When the oscillator is not quite harmonic: density peaks and the Gauss-Hermite grid

The harmonic result

Let ξ = x/l, with l = √(ħ/μω), μ the reduced mass and x the bond length minus its value at the potential minimum. The real, normalised harmonic states are ψ_n(ξ), n = 0, 1, 2, …, and primes denote d/dξ. Give each of the N lowest levels weight 1, with N ≥ 2. The density per unit ξ is then

ρ(ξ) = Σ_{n<N} ψ_n² = N ψ_{N−1}² − √(N(N−1)) ψ_N ψ_{N−2}.

The assumption is that the potential is purely quadratic.

Where the assumption enters

It supplies two relations:

(a) ψ_n′ = √(n/2) ψ_{n−1} − √((n+1)/2) ψ_{n+1}
(b) ψ_n″ = (ξ² − 2n − 1) ψ_n

By (a), the sum of (ψ_n²)′ telescopes to

ρ′ = −√(2N) ψ_N ψ_{N−1}.

By (b), W = √(N/2) (ψ_N′ψ_{N−1} − ψ_Nψ_{N−1}′) has the same derivative. Both functions vanish at infinity, so ρ = W. Inserting ψ_n′ = √(2n) ψ_{n−1} − ξψ_n gives the stated density.

At a zero ξ_j of ψ_N, ρ′ = 0 and ρ″ = −2ρ < 0, which is a maximum. At a zero of ψ_{N−1}, ρ″ = +2ρ, which is a minimum. The density therefore has N peaks, located at the zeros of the Hermite polynomial H_N.

These zeros are also the Gauss-Hermite grid points. The recurrence ξψ_n = √((n+1)/2) ψ_{n+1} + √(n/2) ψ_{n−1} closes on n < N when ψ_N(ξ_j) = 0, so ξ_j is an eigenvalue of the N × N matrix of ξ. In the harmonic case, peaks and grid points coincide.

The plot below shows the harmonic density ρ(ξ) for N = 4, with the zeros of ψ_4 and ψ_3 marked on the curve. The four Gauss-Hermite points, which are the zeros of ψ_4, sit on the four peaks, and the zeros of ψ_3 sit on the three minima between them.

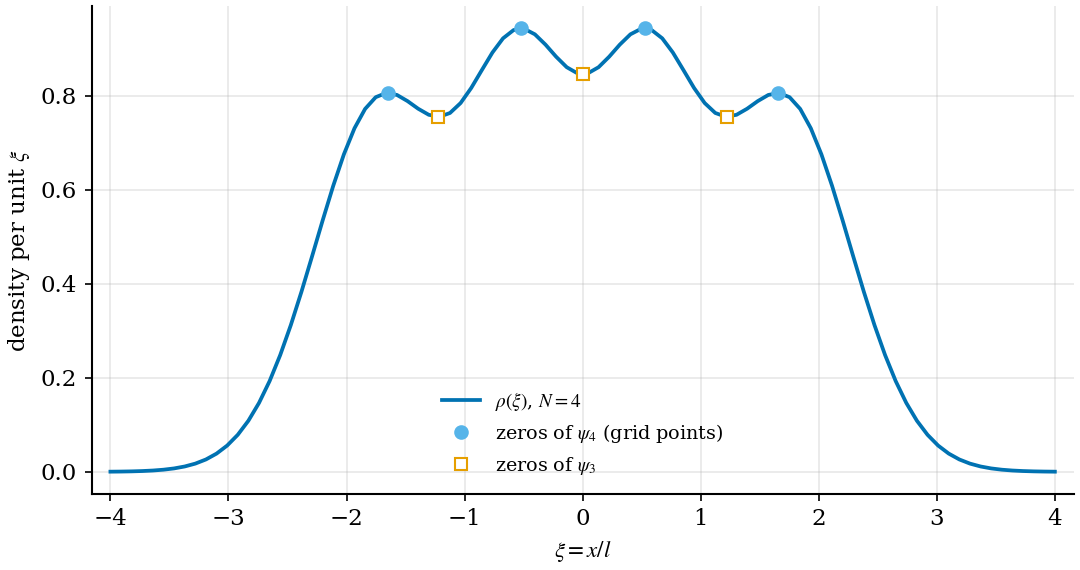

Dropping the assumption

Take the potential

V = ħω (ξ²/2 + λξ³ + λ²ξ⁴).

The last term keeps V confining and does not contribute at first order in λ. The first-order energy shift vanishes by parity. Writing the perturbed state as ψ_n + λφ_n, we need

−φ_n″/2 + (ξ²/2 − n − 1/2) φ_n = −ξ³ψ_n.

Substitution with (b) confirms the solution

φ_n = [(ξ² + 4n + 2) ψ_n′ − ξψ_n]/3.

With p = ψ_n², the density of one level changes by λ times

2ψ_nφ_n = [(ξ² + 4n + 2) p′ − 2ξp]/3.

Relation (b) also gives p‴ = 4(ξ² − 2n − 1) p′ + 4ξp. Using this to eliminate n leaves an expression with the same form for every level, so it can be summed directly:

δρ = λ (ξ²ρ′ − ρ‴/6).

This is the first correction to the density.

What happens to the peaks

A peak moves by −δρ′/ρ″, evaluated at ξ_j. Differentiating ρ′ = −√(2N) ψ_Nψ_{N−1} three times and using (b) gives ρ⁗ = (4ξ_j² − 8N + 2) ρ″ there. Hence

δξ_j(peak) = −λ (4N + ξ_j² − 1)/3.

What happens to the grid

Now build the matrix of ξ from the N lowest perturbed levels. Its trace is ∫ξρ dξ. Integration by parts turns the first-order change into −3λ∫ξ²ρ dξ = −3λN²/2, because ⟨ξ²⟩ = n + 1/2 in level n. The mean grid displacement is therefore

−3λN/2.

The squared harmonic matrix has trace Σξ_j² = N(N−1)/2, so the mean peak displacement is −λ(3N−1)/2. The two means differ by −λ/2: peaks and adapted grid points no longer coincide.

Size in a model of the N₂ stretch

Take two masses of 14.003 amu, an assumed force constant k = 125 eV/Å² and an assumed anharmonic length b = 0.4 Å in

V = (k x²/2) (1 − x/b + x²/(2b²)).

Since kl² = ħω, this is the potential above with λ = −l/(2b). The model has l = 0.0467 Å and λ = −0.0584. For N = 4, ξ_j² = (3 ± √6)/2, and the first-order results are:

Inner peaks: harmonic positions ±0.0245 Å, displacement +0.0139 Å
Outer peaks: harmonic positions ±0.0772 Å, displacement +0.0161 Å
Mean of the adapted grid: displacement +0.0164 Å

The positive signs mean a longer bond. The inner displacement is 0.284 of the spacing between the two inner peaks.

To see the higher orders in this model, diagonalise the full V in the 30 lowest harmonic levels. Adding fξ to the Hamiltonian, in units of ħω, and taking the slope of the four lowest energies at f = 0 gives their ⟨ξ⟩. The resulting mean grid displacement is +0.0166 Å.

Consequence for the grid

Most of the formula for the peaks is a common translation, −λ(4N−1)l/3. Moving the Gauss-Hermite grid by this amount, +0.0137 Å here, leaves a first-order mismatch of −λξ_j²l/3 with the density peaks. For the outer pair that is 0.00248 Å.